# Wire length and the specularity inferred from thermal conductance

In 1938 Casimir treated heat conduction in crystals so cold and pure that phonons scatter only at the surface. For a long cylinder with diffuse walls, the mean free path equals the diameter $D$. If each wall hit is instead specular with probability $p$, it becomes $\Lambda=D(1+p)/(1-p)$, and a measured conductivity can be inverted to give $p$. That inversion presumes an infinitely long wire.

The figure tests this premise in a ray model with constant $p$ and no internal scattering. The reach $\ell$ is the axial distance from a point in the wire back to the phonon's last diffuse emission. The vertical axis gives the share of the infinite-wire heat flux carried by phonons with a reach beyond $\ell$.

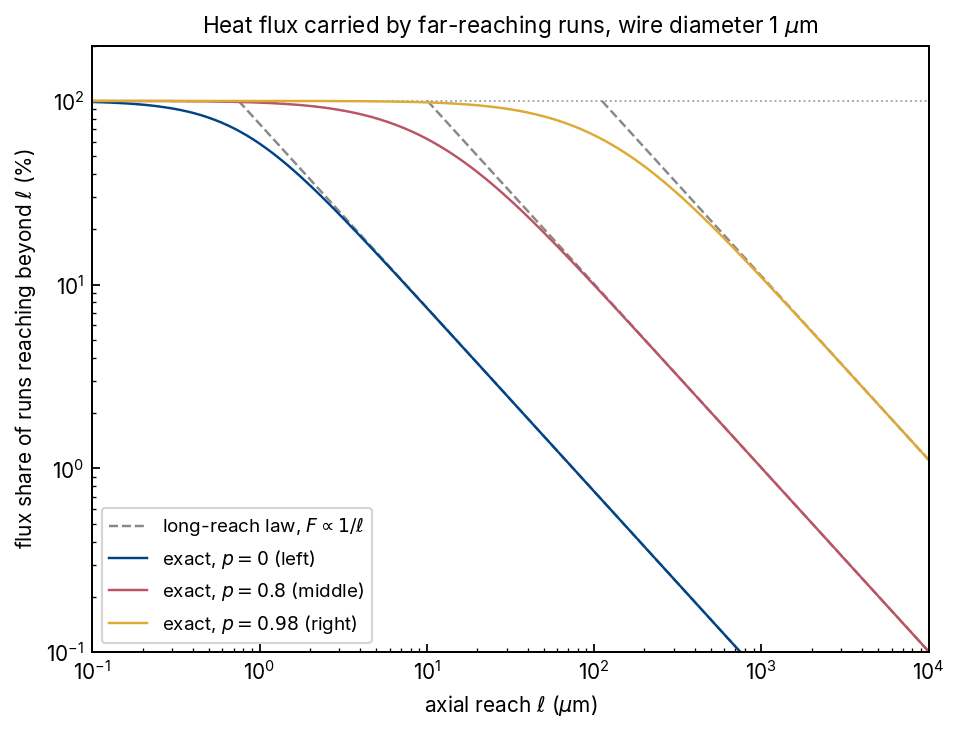

Start with the blue curve at $\ell=10\ \mu\mathrm m$, which is ten mean free paths for diffuse walls. Exponential attenuation over that distance would leave $e^{-10}$, or about 0.005 %. The curve stands more than a thousand times higher. Rays nearly parallel to the axis travel far between wall hits, and the range of angles that reaches beyond $\ell$ shrinks only as $1/\ell$. All three curves end in this law, so a tenfold smaller share costs a tenfold longer wire. "Several mean free paths" is therefore a poor margin, even for a rough wire.

**A wire that isn't plotted**

Take a nanowire with $D=100$ nm, a length of $10\ \mu\mathrm m$ and $p=0.9$. How much of the infinite-wire flux belongs to runs that reach beyond its length?

The formula gives $\Lambda=19D=1.9\ \mu\mathrm m$, so the wire is about 5.3 mean free paths long. Find the same ratio on the two curves whose specularities bracket 0.9:

- salmon, $\Lambda=9\ \mu\mathrm m$: read the share at $\ell\approx47\ \mu\mathrm m$;
- yellow, $\Lambda=99\ \mu\mathrm m$: read it at $\ell\approx520\ \mu\mathrm m$.

The two heights agree as closely as the eye can judge, and their common value is the estimate for the nanowire. The diameter needs no separate correction: at fixed $p$, the share depends only on $\ell/D$, and $\Lambda$ is proportional to $D$.

The blue curve does not belong in this interpolation. At 5.3 of its own mean free paths it lies clearly lower. With diffuse walls every run is a single chord between two wall points. Specular hits add a wide spread in the number of chords, and the far tail favours the long runs. Between $p=0$ and $p=0.8$ the mean free path grows ninefold, but the straight part of the curve moves right by a factor of about 13. From $p=0.8$ to $0.98$ the two shifts are nearly equal, which is why $\Lambda$ works as the ruler there.

**From share to length**

The required length follows from the same reading. The estimate lies close to the $1/\ell$ line, so multiplying the wire's length by the share in per cent gives the length at which the share falls to 1 %. For this nanowire the result is about 0.2 mm, or some two thousand diameters.

One per cent here is a criterion, not the error in the conductance. For $D=1\ \mu\mathrm m$, $p=0.8$ and a length of 1 mm, the salmon curve gives a share of about 1 %, while fully absorbing ends lower the conductance by about 3.5 % in the same ray model. The loss can thus be several times the share.

For the inversion, the direction of the error matters. Absorbing ends cut off the long runs and lower the conductance. The infinite-wire formula then assigns the loss to the surface and returns too small a $p$. The smoother the wall, the longer the wire must be to show it. In a real crystal, internal scattering also shortens the runs, and $p$ varies with wavelength and angle, so a low fitted value does not by itself identify a rough surface. Measuring wires of equal diameter and surface finish but different lengths gives a direct check: if the inferred $p$ rises with length, the ends are part of the answer.